\section*{Doping and breakdown field from the radii of pore tips}

\subsection*{Problem}

Pores grow into an n-type silicon anode. The pore tip is described by a model with four premises.

\begin{enumerate}
\item The tip is a hemisphere of radius $r$, filled with electrolyte, and its surface is an equipotential. The silicon in front of it is treated as one half of a spherically symmetric system: the field is radial and depends on the distance $\rho$ from the centre of the hemisphere. The pore wall and neighbouring pores are left out.
\item The shell $r<\rho<R$ is free of mobile carriers and holds the uniform, continuous charge density $qN$ of ionised donors, where $q$ is the elementary charge. Beyond the depletion radius $R$ the silicon is neutral and free of field. The permittivity is $\varepsilon=\varepsilon_r\varepsilon_0$, with the static dielectric constant $\varepsilon_r=11.7$ (compiled value, Ioffe Institute).
\item The voltage $V=\phi(R)-\phi(r)>0$ is the whole drop of the electrostatic potential $\phi$ across the shell, any built-in part included.
\item A growing pore takes the tip radius at which the peak field equals a breakdown field $E_b$. This field is a parameter of the model and is the same at every voltage and radius.
\end{enumerate}

The following readings were made up for this exercise and rounded as data are. They refer to three pores grown at the same doping.

\begin{center}
\begin{tabular}{ccc}
\hline
row $i$ & voltage $V_i$ (V) & tip radius $r_i$ (nm)\\
\hline
1 & 2.00 & 10.9\\
2 & 5.00 & 30.0\\
3 & 10.00 & 67.1\\
\hline
\end{tabular}
\end{center}

Each voltage has the standard uncertainty $\sigma_V=0.01$~V, and each radius has the relative standard uncertainty $\eta=1\,\%$. These errors are independent. The parameters $N$ and $E_b$ are unknown.

\begin{enumerate}
\item[(a)] Derive the voltage and the peak field in terms of $r$, $R$ and $N$. Find the limit of the peak field for $r\ll R$.
\item[(b)] Show that premise 4 selects a unique radius, and state for which voltages it does so. Decide whether the data obey $r=V/E_b$.
\item[(c)] Infer $N$ and $E_b$ from rows 1 and 3, and prove that the solution is unique.
\item[(d)] Derive how the errors of the readings carry through to $N$ and $E_b$.
\item[(e)] Predict the radius of row 2, with its uncertainty, and compare it with the reading.
\item[(f)] Find the effect of a common scale error in the radii, and of a common offset of $0.02$~V in the voltages. Would row 2 reveal either?
\item[(g)] A flat electrode of the same doping has, at a potential drop $V_f=5.00$~V, the differential depletion capacitance per area $C=40.7\ \mathrm{nF/cm^2}$. This reading is also made up. Its relative standard uncertainty is $\eta_C=1\,\%$, that of $V_f$ is $\sigma_V/V_f$, and both are independent of the other errors. Infer $N$ and $E_b$ from this reading and row 2.
\end{enumerate}

\subsection*{Solution}

\subsubsection*{(a) Voltage and peak field}

Let $E_\rho=-d\phi/d\rho$ be the field component that points away from the centre of the tip. In the shell, Gauss's law and the condition at the depletion edge read
\begin{equation}
\frac{1}{\rho^2}\frac{d}{d\rho}\left(\rho^2E_\rho\right)=\frac{qN}{\varepsilon},\qquad E_\rho(R)=0 .
\end{equation}
Integration from $R$ to $\rho$ gives
\begin{equation}
E_\rho(\rho)=-\frac{qN}{3\varepsilon}\left(\frac{R^3}{\rho^2}-\rho\right).
\label{eq:field}
\end{equation}
The field points towards the pore and so drives holes to the tip. The bracket decreases with $\rho$, so the magnitude of the field is largest at the surface:
\begin{equation}
E_{\max}=\frac{qN\,(R^3-r^3)}{3\varepsilon r^2}.
\label{eq:Emax}
\end{equation}
The voltage is $V=-\int_r^R E_\rho\,d\rho$, that is
\begin{equation}
V=\frac{qN}{3\varepsilon}\left[R^3\left(\frac1r-\frac1R\right)-\frac{R^2-r^2}{2}\right]
=\frac{qN}{6\varepsilon}\left(\frac{2R^3}{r}-3R^2+r^2\right).
\label{eq:V}
\end{equation}
With $x=R/r>1$ the two results become
\begin{equation}
V=\frac{qNr^2}{6\varepsilon}(x-1)^2(2x+1),\qquad
E_{\max}=\frac{qNr}{3\varepsilon}(x^3-1).
\label{eq:scaled}
\end{equation}
The polynomial $(x-1)^2(2x+1)$ vanishes at $x=1$ and has the positive derivative $6x(x-1)$ for $x>1$. At given $r$ and $N$, each voltage therefore has one depletion radius.

The doping cancels from the quotient of the two expressions in \eqref{eq:scaled}. With $x^3-1=(x-1)(x^2+x+1)$ we obtain
\begin{equation}
V=E_{\max}\,r\,h(x),\qquad
h(x)=\frac{(x-1)(2x+1)}{2(x^2+x+1)}=1-\frac{3(x+1)}{2(x^2+x+1)} .
\label{eq:h}
\end{equation}
Since $x(x+1)<x^2+x+1$, the factor $h$ obeys
\begin{equation}
1-\frac{3r}{2R}<h<1 .
\label{eq:bound}
\end{equation}
Thus $V/r$ is a lower bound on the peak field, and $E_{\max}$ tends to $V/r$ as $r/R\to0$. In this sharp-tip limit premise 4 gives $r=V/E_b$.

\subsubsection*{(b) The selected radius}

Solve the second of equations \eqref{eq:scaled} for $x$:
\begin{equation}
x=\left(1+\frac{\ell}{r}\right)^{1/3},\qquad \ell=\frac{3\varepsilon E_{\max}}{qN}.
\label{eq:ell}
\end{equation}
For growing pores $E_{\max}=E_b$, so the length $\ell$ is common to all three rows. Equations \eqref{eq:h} and \eqref{eq:ell} then relate $V$ to $r$ through the two parameters $E_b$ and $\ell$.

The response of this relation to small changes is set by the logarithmic slope of $h$ with respect to $u=\ell/r=x^3-1$. From
\begin{equation}
\frac{dh}{dx}=\frac{3x(x+2)}{2(x^2+x+1)^2},\qquad \frac{d\ln u}{dx}=\frac{3x^2}{x^3-1}
\end{equation}
it follows that
\begin{equation}
s\equiv\frac{d\ln h}{d\ln u}=\frac{x+2}{x(2x+1)},\qquad
\frac{ds}{dx}=-\frac{2(x^2+4x+1)}{x^2(2x+1)^2}<0 .
\label{eq:s}
\end{equation}
The slope falls from $s=1$ at $x=1$ towards zero, as $1/(2x)$ for large $x$.

The logarithmic differential of \eqref{eq:h} is $d\ln V=d\ln E_{\max}+d\ln r+s\,(d\ln\ell-d\ln r)$. At fixed $\varepsilon$, equation \eqref{eq:ell} gives $d\ln\ell=d\ln E_{\max}-d\ln N$. Hence
\begin{equation}
d\ln V=(1+s)\,d\ln E_{\max}+(1-s)\,d\ln r-s\,d\ln N .
\label{eq:master}
\end{equation}

At fixed $V$ and $N$ this gives $d\ln E_{\max}/d\ln r=-(1-s)/(1+s)<0$: a sharper tip has the higher peak field. At fixed $E_{\max}=E_b$ and $N$ it gives $d\ln V/d\ln r=1-s>0$: the voltage rises strictly with the radius.

For $r\to0$ the voltage $E_brh$ tends to zero. For $r\to\infty$ we have $u\to0$, $x-1\simeq u/3$ and $h\simeq u/6$, so the voltage tends to
\begin{equation}
V_p=\frac{E_b\ell}{6}=\frac{\varepsilon E_b^2}{2qN}.
\label{eq:Vp}
\end{equation}
This is the voltage at which a flat surface reaches the field $E_b$. Premise 4 therefore selects a unique radius for every voltage in the range $0<V<V_p$.

If the law $r=V/E_b$ held, all rows would have the same $V/r$. They give $1.83$, $1.67$ and $1.49$~MV/cm. The quotient of the outer values is
\begin{equation}
P=\frac{V_3/r_3}{V_1/r_1}=0.812,
\end{equation}
and the standard uncertainty of $\ln P$ is $[2\eta^2+(\sigma_V/V_1)^2+(\sigma_V/V_3)^2]^{1/2}=0.015$. So $\ln P$ lies $14$ standard uncertainties below zero, and the data reject the sharp-tip law. The doping, which is absent from that law, must be found from this departure.

\subsubsection*{(c) Inversion}

Write \eqref{eq:h} for rows 1 and 3 and divide. The field $E_b$ cancels and leaves one equation for $\ell$:
\begin{equation}
\frac{h(x_3)}{h(x_1)}=P,\qquad x_i=\left(1+\frac{\ell}{r_i}\right)^{1/3}.
\label{eq:inv}
\end{equation}
Because $r_3>r_1$, we have $x_3<x_1$, and \eqref{eq:s} gives $s_3>s_1$, where $s_i=s(x_i)$. The left side of \eqref{eq:inv} therefore increases strictly with $\ell$:
\begin{equation}
\frac{d}{d\ln\ell}\ln\frac{h(x_3)}{h(x_1)}=s_3-s_1\equiv\Delta>0 .
\end{equation}
For $\ell\to0$ it tends to $r_1/r_3$, since $h\simeq\ell/(6r)$, and for $\ell\to\infty$ it tends to 1. A solution exists, and is unique, when $r_1/r_3<P<1$, which is the condition
\begin{equation}
1<\frac{V_3}{V_1}<\frac{r_3}{r_1}.
\end{equation}
The data have $V_3/V_1=5$ and $r_3/r_1=6.16$ and meet it. The numerical root of \eqref{eq:inv} is $\ell=4.65\ \mu\mathrm{m}$, with the following values for the two tips.

\begin{center}
\begin{tabular}{ccccc}
\hline
row $i$ & $x_i$ & $R_i$ (nm) & $h(x_i)$ & $s_i$\\
\hline
1 & 7.54 & 82.1 & 0.804 & 0.0787\\
3 & 4.13 & 277 & 0.653 & 0.160\\
\hline
\end{tabular}
\end{center}

Equations \eqref{eq:h} and \eqref{eq:ell} now give the parameters of the model:
\begin{equation}
E_b=\frac{V_1}{r_1h(x_1)}=2.28\ \mathrm{MV/cm},\qquad
N=\frac{3\varepsilon E_b}{q\ell}=9.5 \times 10^{16}\ \mathrm{cm^{-3}} .
\label{eq:result}
\end{equation}
They imply $V_p=177$~V, so all three voltages lie in the range found in (b). The permittivity enters at the last step alone. An error in $\varepsilon_r$ would change $N$ in the same proportion and leave $\ell$ and $E_b$ as they are.

\subsubsection*{(d) Propagation of independent errors}

Let $\delta$ denote the error of a reading (reading minus true value) or the resulting error of an inferred quantity. All errors are carried to first order. Equation \eqref{eq:master}, applied to row $i$ with the readings collected on the left, is
\begin{equation}
y_i\equiv\delta\ln V_i-(1-s_i)\,\delta\ln r_i=(1+s_i)\,\delta\ln E_b-s_i\,\delta\ln N .
\label{eq:y}
\end{equation}
Each row thus acts through the single combination $y_i$. The $y_i$ are independent and have the variances
\begin{equation}
\sigma_i^2=\left(\frac{\sigma_V}{V_i}\right)^2+(1-s_i)^2\eta^2 ,
\label{eq:sig}
\end{equation}
which gives $\sigma_1=1.05\,\%$ and $\sigma_3=0.85\,\%$. The two linear equations \eqref{eq:y} for rows 1 and 3 have the solution
\begin{equation}
\delta\ln E_b=\frac{s_3y_1-s_1y_3}{\Delta},\qquad
\delta\ln N=\frac{(1+s_3)y_1-(1+s_1)y_3}{\Delta}.
\label{eq:prop}
\end{equation}
With $\Delta=0.0816$ these read
\begin{equation}
\delta\ln E_b=1.96\,y_1-0.964\,y_3,\qquad
\delta\ln N=14.2\,y_1-13.2\,y_3 .
\end{equation}
Squaring \eqref{eq:prop} and averaging gives the variances of $\ln E_b$ and $\ln N$,
\begin{equation}
\sigma_E^2=\frac{s_3^2\sigma_1^2+s_1^2\sigma_3^2}{\Delta^2},\qquad
\sigma_N^2=\frac{(1+s_3)^2\sigma_1^2+(1+s_1)^2\sigma_3^2}{\Delta^2},
\end{equation}
and the average of the product gives their covariance,
\begin{equation}
\operatorname{cov}(\ln E_b,\ln N)=\frac{s_3(1+s_3)\sigma_1^2+s_1(1+s_1)\sigma_3^2}{\Delta^2}.
\end{equation}
The values are $\sigma_E=0.022$ and $\sigma_N=0.19$. The breakdown field is therefore $E_b=(2.28\pm0.05)$~MV/cm. One standard uncertainty in $\ln N$ spans dopings from $7.9 \times 10^{16}$ to $1.1 \times 10^{17}\ \mathrm{cm^{-3}}$.

The correlation coefficient is $\operatorname{cov}/(\sigma_E\sigma_N)=0.96$. Its positive sign follows from \eqref{eq:master}: at fixed voltage a higher doping enlarges the selected radius and a higher breakdown field reduces it, so the two changes can offset each other.

The doping is less well determined than the field by the factor $\sigma_N/\sigma_E=8.4$. The sharp-tip limit shows the origin of this difference. For $\ell\gg r_3$ we have $s_i\simeq\frac12(r_i/\ell)^{1/3}$, so $\Delta\to0$ and the coefficients of $\delta\ln N$ in \eqref{eq:prop} grow without bound. Those of $\delta\ln E_b$ stay finite, because
\begin{equation}
\frac{s_3}{\Delta}\to\frac{m}{m-1},\qquad \frac{s_1}{\Delta}\to\frac{1}{m-1},\qquad m=\left(\frac{r_3}{r_1}\right)^{1/3}.
\end{equation}
In that limit the radii still fix $E_b$ but cease to carry information on $N$.

\subsubsection*{(e) Prediction of row 2}

With the parameters \eqref{eq:result}, equations \eqref{eq:h} and \eqref{eq:ell} are solved for the radius at $V_2=5.00$~V. The root is $\hat r_2=30.05$~nm. It has $x_2=5.38$, a depletion radius of $162$~nm and $s_2=0.117$. The sharp-tip estimate $V_2/E_b=21.9$~nm falls short of $\hat r_2$ by the fraction $1-h=27\,\%$, within the bound $3/(2x_2)=28\,\%$ of \eqref{eq:bound}.

For the error of the prediction, insert \eqref{eq:prop} into \eqref{eq:master} at row 2. This gives
\begin{equation}
(1-s_2)\,\delta\ln\hat r_2=\delta\ln V_2-w_1y_1-w_3y_3,\qquad
w_1=\frac{s_3-s_2}{\Delta},\quad w_3=\frac{s_2-s_1}{\Delta}.
\label{eq:pred}
\end{equation}
Since $s_1<s_2<s_3$, the weights are positive, and their sum is 1. Here $w_1=0.536$ and $w_3=0.464$. The large correlated errors of the parameters thus combine into a weighted mean of $y_1$ and $y_3$. The relative standard uncertainty of the prediction is
\begin{equation}
\hat\sigma=\frac{\left[(\sigma_V/V_2)^2+w_1^2\sigma_1^2+w_3^2\sigma_3^2\right]^{1/2}}{1-s_2}=0.81\,\% .
\end{equation}
The reading $r_2$ was not used in the prediction, so $\ln(\hat r_2/r_2)$ has the standard uncertainty $(\hat\sigma^2+\eta^2)^{1/2}=1.3\,\%$. Its value is $0.16\,\%$, which is smaller. Row 2 is consistent with the model and the inferred parameters.

The plot below shows $V/r=E_bh$ against the tip radius at fixed $E_b=2.28$~MV/cm, for the inferred doping $N=9.5 \times 10^{16}\ \mathrm{cm^{-3}}$ and for half and twice that value. The curve for $N$ passes through rows 1 and 3 by construction and meets row 2 without adjustment. All three readings lie well below the sharp-tip limit $E_b$, which the curves approach only slowly as $r$ decreases, drawing together and so losing their dependence on the doping.

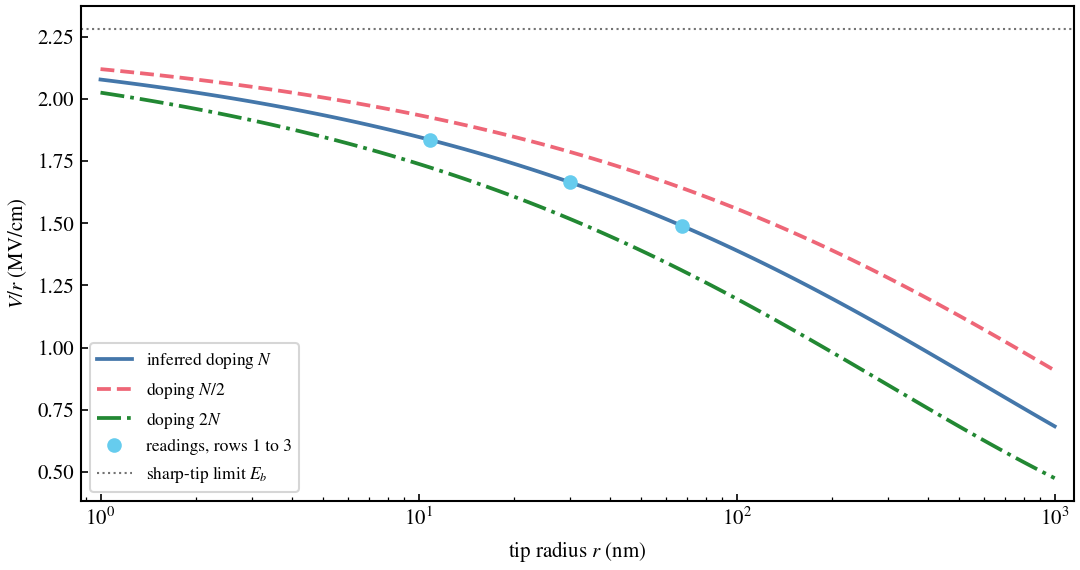

\subsubsection*{(f) Common errors}

\emph{Scale of the radii.} Let all radii be read too large by a factor $\lambda$. The quotient $P$ is unchanged, so \eqref{eq:inv} returns the same $x_1$ and $x_3$. Equations \eqref{eq:ell} and \eqref{eq:result} then give, for any $\lambda>0$,
\begin{equation}
\ell\to\lambda\ell,\qquad E_b\to\frac{E_b}{\lambda},\qquad N\to\frac{N}{\lambda^2}.
\end{equation}
The prediction $\hat r_2$ is multiplied by $\lambda$, as is the reading $r_2$. Row 2 cannot reveal this error.

\emph{Offset of the voltages.} Let every voltage reading exceed the true drop by $v$. Then $y_i=v/V_i$, and \eqref{eq:prop} gives
\begin{equation}
\delta\ln E_b=\frac{v}{\Delta}\left(\frac{s_3}{V_1}-\frac{s_1}{V_3}\right),\qquad
\delta\ln N=\frac{v}{\Delta}\left(\frac{1+s_3}{V_1}-\frac{1+s_1}{V_3}\right).
\end{equation}
For $v=0.02$~V these are $0.0177$ and $0.116$. Solving \eqref{eq:inv} anew with both voltages raised by $v$ gives $0.0176$ and $0.113$, in agreement with the first-order values. By \eqref{eq:pred} the prediction for row 2 moves by
\begin{equation}
\delta\ln\hat r_2=\frac{v}{1-s_2}\left(\frac{1}{V_2}-\frac{w_1}{V_1}-\frac{w_3}{V_3}\right)=-0.26\,\% .
\end{equation}
This is smaller in magnitude than the uncertainty of the comparison in (e). An offset that raises the inferred doping by $12\,\%$ would therefore pass the check of row 2.

\subsubsection*{(g) Doping from the flat electrode}

Put $R=r+W$ in \eqref{eq:V} and let $r\to\infty$ at fixed depletion width $W$. The result is $V_f=qNW^2/(2\varepsilon)$. The depletion charge per area is $qNW=(2q\varepsilon NV_f)^{1/2}$, and its derivative with respect to $V_f$ is $C=[q\varepsilon N/(2V_f)]^{1/2}$. Hence
\begin{equation}
N=\frac{2V_fC^2}{q\varepsilon}=9.98 \times 10^{16}\ \mathrm{cm^{-3}},\qquad
\sigma_N'=\left[4\eta_C^2+\left(\frac{\sigma_V}{V_f}\right)^2\right]^{1/2}=0.020,
\end{equation}
where $\sigma_N'$ is the standard uncertainty of $\ln N$. This doping lies within one standard uncertainty of the value from (c). The surface field of the flat electrode, $2V_f/W=2V_fC/\varepsilon=0.393$~MV/cm, is below the $E_b$ of \eqref{eq:result}, so the electrode is not in breakdown.

With $N$ known, one row suffices for the field. For row 2 the first of equations \eqref{eq:scaled} becomes
\begin{equation}
(x-1)^2(2x+1)=\frac{6\varepsilon V_2}{qNr_2^2}=216,
\end{equation}
with the root $x=5.31$. Then $R=159$~nm and $s=0.118$, and \eqref{eq:Emax} gives the peak field, which equals $E_b$. Its error follows from \eqref{eq:y}, now solved with $\delta\ln N$ as an independent input:
\begin{equation}
\delta\ln E_b=\frac{y_2+s\,\delta\ln N}{1+s},\qquad
\sigma_E'=\frac{\left(\sigma_2^2+s^2\sigma_N'^2\right)^{1/2}}{1+s}=0.84\,\% .
\end{equation}
Here $\sigma_2$ is given by \eqref{eq:sig} with this value of $s$. The result is
\begin{equation}
E_b=(2.30\pm0.02)\ \mathrm{MV/cm},
\end{equation}
which is $1.38$ times the sharp-tip value $V_2/r_2$. An error in $\ln N$ reaches $\ln E_b$ with the weight $s/(1+s)=0.11$. The small value of $s$, which made the doping hard to infer from the radii, makes the field insensitive to the doping. The capacitance reading lowers the uncertainty of $\ln N$ by the factor $9.3$ and that of $\ln E_b$ by the factor $2.6$.

\subsubsection*{Comparison with the values behind the data}

The readings are the rounded values of the model for an assumed doping of $1.0 \times 10^{17}\ \mathrm{cm^{-3}}$ and an assumed tip radius of $30$~nm at $5.00$~V. By \eqref{eq:V} and \eqref{eq:Emax} these fix $R=159$~nm and a model breakdown field of $2.30$~MV/cm. The inversions in (c) and (g) each recover this doping and this field within their standard uncertainties.